# The primitive kinetic-energy estimator and its variance

**Conventions.** One degree of freedom has mass $m$, coordinate $q$ and Hamiltonian $\hat H=\hat T+\hat V$, with $\hat T=\hat p^2/2m$ and a potential $V(q)$ that does not depend on $m$. The inverse temperature is $\beta=1/k_BT$. A ring has $P$ beads $q_1,\dots,q_P$ with $q_{P+1}=q_1$, and $\tau=\beta/P$. Particles are distinguishable. $V$ is such that the Trotter product formula holds, the integrals below converge and they may be differentiated with respect to $m$ under the integral sign.

## Problem 1: from the trace to a ring of beads

Write $Z_P=\mathrm{Tr}\,[(e^{-\tau\hat T}e^{-\tau\hat V})^P]$ as an integral over bead positions.

**Solution.** Momentum states give the free kernel:

$$\langle x|e^{-\tau\hat T}|y\rangle=\int_{-\infty}^{\infty}\frac{dp}{2\pi\hbar}\,e^{-\tau p^2/2m+ip(x-y)/\hbar}.$$

Completing the square in $p$ leaves a Gaussian integral, so

$$\langle x|e^{-\tau\hat T}|y\rangle=\left(\frac{m}{2\pi\tau\hbar^2}\right)^{1/2}\exp\left[-\frac{m(x-y)^2}{2\tau\hbar^2}\right].$$

Insert a complete set of position states between successive factors. Each $e^{-\tau\hat V}$ is diagonal there, and the trace closes the chain. With $\tau=\beta/P$,

$$Z_P=\left(\frac{mP}{2\pi\beta\hbar^2}\right)^{P/2}\int dq_1\cdots dq_P\;e^{-S-U},$$

$$S=\frac{mP}{2\beta\hbar^2}\sum_{j=1}^{P}(q_j-q_{j+1})^2,\qquad U=\frac{\beta}{P}\sum_{j=1}^{P}V(q_j).$$

$S$ is the dimensionless spring term. By the Trotter formula, $Z_P\to\mathrm{Tr}\,e^{-\beta\hat H}$ as $P\to\infty$. Averages $\langle\cdot\rangle$ below use the weight $e^{-S-U}$ at fixed $P$.

## Problem 2: the estimator from a mass derivative

Show that $\langle K\rangle_P=(m/\beta)\,\partial_m\ln Z_P$ is a mean kinetic energy, and find a function of the beads whose average it is.

**Solution.** Since $\hat T\propto 1/m$,

$$\partial_m e^{-\tau\hat T}=\frac{\tau}{m}\,\hat T e^{-\tau\hat T}.$$

The derivative of $Z_P$ has $P$ terms, one per factor, and they are equal by the cyclic property of the trace. As $P\tau=\beta$,

$$\frac{m}{\beta}\,\partial_m\ln Z_P=\frac{\mathrm{Tr}\,[\hat T\,(e^{-\tau\hat T}e^{-\tau\hat V})^P]}{Z_P}.$$

This is the mean of $\hat T$ with the Trotter product in place of $e^{-\beta\hat H}$.

Now differentiate the bead integral. The prefactor contributes $P/2m$. The spring term is proportional to $m$, so $\partial_mS=S/m$, while $U$ contains no mass. Hence

$$\langle K\rangle_P=\frac{m}{\beta}\left[\frac{P}{2m}-\frac{\langle S\rangle}{m}\right]=\langle K_{\rm prim}\rangle,$$

$$K_{\rm prim}=\frac{P}{2\beta}-\frac{S}{\beta}=\frac{P}{2\beta}-\frac{mP}{2\beta^2\hbar^2}\sum_{j=1}^{P}(q_j-q_{j+1})^2 .$$

This is the primitive estimator for one degree of freedom. Its first term grows with $P$, so at bounded $\langle K\rangle_P$ the mean spring term must grow with it.

## Problem 3: mean and variance for a free particle

Set $V=0$. Let bead 1 range over a length $L$ and let the bead differences range over the whole line. Find the mean and variance of $K_{\rm prim}$.

**Solution.** Take $P\ge2$ and use $y_j=q_j-q_1$ for $j=2,\dots,P$. The Jacobian is 1, and $q_1$ gives a factor $L$. $S$ is a positive definite quadratic form in the $P-1$ variables $y_j$. For $s>-1$, the substitution $y_j=y_j'/\sqrt{1+s}$ turns $(1+s)S(y)$ into $S(y')$ and yields one factor $(1+s)^{-1/2}$ per variable:

$$\langle e^{-sS}\rangle=\frac{\int d^{P-1}y\,e^{-(1+s)S}}{\int d^{P-1}y\,e^{-S}}=(1+s)^{-(P-1)/2}.$$

Expand the logarithm on both sides:

$$-s\langle S\rangle+\frac{s^2}{2}\mathrm{Var}\,S-\dots=-\frac{P-1}{2}\left(s-\frac{s^2}{2}+\dots\right).$$

Thus $\langle S\rangle=\mathrm{Var}\,S=(P-1)/2$. Because $K_{\rm prim}=(P/2-S)/\beta$,

$$\boxed{\langle K_{\rm prim}\rangle=\frac{1}{2\beta},\qquad \mathrm{Var}\,K_{\rm prim}=\frac{P-1}{2\beta^2}.}$$

For $P=1$ the spring term vanishes and $K_{\rm prim}=1/2\beta$ without fluctuation, in line with both formulas. The mean is the same for every $P$, while the variance gains $1/2\beta^2$ with each added bead.

## Problem 4: the variance in any potential

Express $\mathrm{Var}\,K_{\rm prim}$ through $\langle K\rangle_P$ for a general $V$. When does it grow linearly in $P$?

**Solution.** Write $S=m\sigma$, where $\sigma$ contains no mass. Two derivatives of the bead integral give

$$\partial_m^2\ln\int d^Pq\;e^{-m\sigma-U}=\mathrm{Var}\,\sigma=\frac{\mathrm{Var}\,S}{m^2}.$$

The prefactor adds $-P/2m^2$, so

$$\mathrm{Var}\,S=\frac P2+m^2\partial_m^2\ln Z_P .$$

From $m\,\partial_m\ln Z_P=\beta\langle K\rangle_P$ follows

$$m^2\partial_m^2\ln Z_P=\beta\left(m\,\partial_m\langle K\rangle_P-\langle K\rangle_P\right).$$

Divide by $\beta^2$:

$$\mathrm{Var}\,K_{\rm prim}=\frac{P}{2\beta^2}-\frac{1}{\beta}\left(\langle K\rangle_P-m\,\partial_m\langle K\rangle_P\right).$$

If $\langle K\rangle_P$ and $m\,\partial_m\langle K\rangle_P$ tend to finite limits as $P\to\infty$ at fixed $\beta$, the bracket stays bounded and $\mathrm{Var}\,K_{\rm prim}/P\to1/2\beta^2$. The slope then contains neither the potential nor the mass. For the free particle $\langle K\rangle_P=1/2\beta$ has no mass dependence, and the formula returns $(P-1)/2\beta^2$.

## Problem 5: a bound particle

Evaluate the bracket of Problem 4 for $V=\kappa q^2/2$, with $\kappa$ fixed, as $P\to\infty$.

**Solution.** Let $\omega=\sqrt{\kappa/m}$ and $x=\beta\hbar\omega$. Fourier modes on the ring diagonalise $\sum_j(q_j-q_{j+1})^2$ with eigenvalues $\lambda_k=2-2\cos(2\pi k/P)$, $k=0,\dots,P-1$. The Gaussian integral gives

$$Z_P=\prod_{k=0}^{P-1}\left(\lambda_k+\frac{x^2}{P^2}\right)^{-1/2}.$$

Define $\theta>0$ by $2\sinh(\theta/2)=x/P$. Each factor in brackets becomes $2\cosh\theta-2\cos(2\pi k/P)$. With $w_k=e^{2\pi ik/P}$ it equals $e^{-\theta}(e^\theta-w_k)(e^\theta-w_k^*)$. Since $\prod_k(z-w_k)=z^P-1$, the product of the factors is

$$e^{-P\theta}(e^{P\theta}-1)^2=4\sinh^2(P\theta/2),\qquad Z_P=\frac{1}{2\sinh(P\theta/2)}.$$

Here $P\theta=2P\,\mathrm{arsinh}(x/2P)$ tends to $x$, together with its first two derivatives in $x$. The mass enters through $x\propto m^{-1/2}$, so $m\,\partial_m=-\tfrac12x\,\partial_x$. In the limit,

$$\beta\langle K\rangle=\frac x4\coth\frac x2,$$

$$\beta\left(\langle K\rangle-m\,\partial_m\langle K\rangle\right)=\frac{3x}{8}\coth\frac x2-\frac{x^2}{16\sinh^2(x/2)}\equiv C(x).$$

Therefore $\beta^2\,\mathrm{Var}\,K_{\rm prim}=P/2-C(x)+o(1)$. Binding changes the offset and leaves the slope. For $x\to0$, $C\to3/4-1/4=1/2$, the free value.

The variance curves for free and bound particles start together at zero for $P=1$ and approach parallel lines as $P$ grows, with the more strongly bound particle lower. Plotted is $\beta^2\,\mathrm{Var}\,K_{\rm prim}$ against $P$ at fixed $x=0$, 10 and 20, from the formula of Problem 4 and the finite-$P$ result for $Z_P$; the curves join the values at whole $P$.

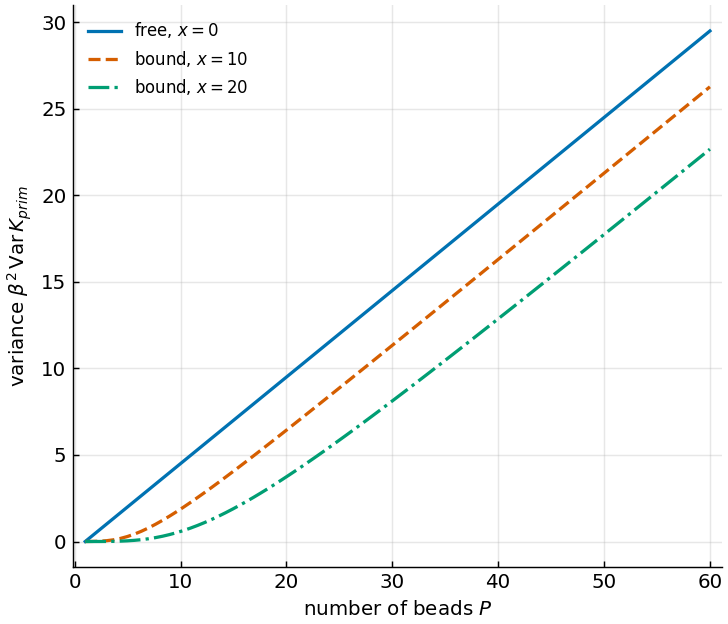

## Problem 6: the distribution of single readings

For $D$ independent free degrees of freedom, find the distribution of the summed spring term and the probability that the summed estimator is negative. Take $P\ge2$.

**Solution.** Generating functions of independent terms multiply. For $S_D$, the sum of the $D$ spring terms,

$$\langle e^{-sS_D}\rangle=(1+s)^{-a},\qquad a=\frac{D(P-1)}{2}.$$

This is the generating function of the gamma density

$$w(S_D)=\frac{S_D^{\,a-1}e^{-S_D}}{\Gamma(a)},\qquad S_D>0 .$$

The summed estimator is $K_D=(DP/2-S_D)/\beta$. It is negative when $S_D>DP/2$:

$$\mathrm{Prob}(K_D<0)=\int_{DP/2}^{\infty}w(S)\,dS .$$

The integral is positive, so single readings can be negative although $\hat T$ has no negative eigenvalue. The average of the readings is the kinetic energy; a single reading is not.

## Problem 7: samples for a fixed error

How many independent ring configurations $N$ give a relative standard error $r$ in the kinetic energy of $D$ independent free degrees of freedom?

**Solution.** Means and variances add:

$$\langle K_D\rangle=\frac{D}{2\beta},\qquad\mathrm{Var}\,K_D=\frac{D(P-1)}{2\beta^2}.$$

The average over $N$ independent configurations has variance $\mathrm{Var}\,K_D/N$. Setting its square root equal to $r\langle K_D\rangle$ gives

$$N=\frac{2(P-1)}{D\,r^2}.$$

At fixed $r$ and $D$, $N$ is linear in $P$, with its zero at $P=1$. Each configuration holds $DP$ bead coordinates, so the number of coordinates to be generated is

$$NDP=\frac{2P(P-1)}{r^2}.$$

This count grows quadratically for large $P$ and does not depend on $D$.

## Problem 8: dilute H₂ gas at 50 K

Model the gas as non-interacting, distinguishable point masses of 2.016 amu, and count translation alone.

(a) For one molecule with $P=$ 32 beads, find the two terms of the mean estimator, the spread of single readings and the probability of a negative reading.

(b) Find the root-mean-square distance between neighbouring beads along one Cartesian axis.

(c) For 128 molecules and a relative standard error of 1 %, find the number of independent configurations for several $P$.

**Solution.** (a) One molecule has $D=3$. Energies are divided by $k_B$ and given in kelvin.

- Constant term, $3PT/2$: 2400 K.
- Mean spring term, $3(P-1)T/2$: 2325 K.
- Their difference, the mean kinetic energy $3T/2$: 75 K.
- Standard deviation of one reading, $T\sqrt{3(P-1)/2}$: 341 K.

The standard deviation is 4.55 times the mean. The integral of Problem 6 gives a probability of 0.395 for a negative reading.

(b) All links of the ring are equivalent. Dividing $\langle S\rangle=(P-1)/2$ among $P$ links gives

$$\langle(q_j-q_{j+1})^2\rangle=\frac{\beta\hbar^2(P-1)}{mP^2}.$$

The root-mean-square link is 0.121 Å per axis. The mass sets this length but cancels from the mean and variance in (a).

(c) Here $D=3\times$ 128 $=$ 384. The formula of Problem 7, rounded up to a whole number, gives $N$. The last column is $NDP$ with this rounded $N$.

| $P$ | Standard deviation per molecule, $/k_B$ (K) | $N$ | Bead coordinates |
|---|---|---|---|
| 8 | 162 | 365 | 1.12 × 10⁶ |
| 16 | 237 | 782 | 4.80 × 10⁶ |
| 32 | 341 | 1615 | 1.98 × 10⁷ |
| 64 | 486 | 3282 | 8.07 × 10⁷ |

From the first row to the last, $P$ grows by a factor of 8 and the unrounded $N$ by $(P_{\rm last}-1)/(P_{\rm first}-1)=$ 9. The mean kinetic energy per molecule is $3k_BT/2$ in every row. For this free gas, added beads therefore leave the mean unchanged and raise the sampling needed to resolve it with the primitive estimator.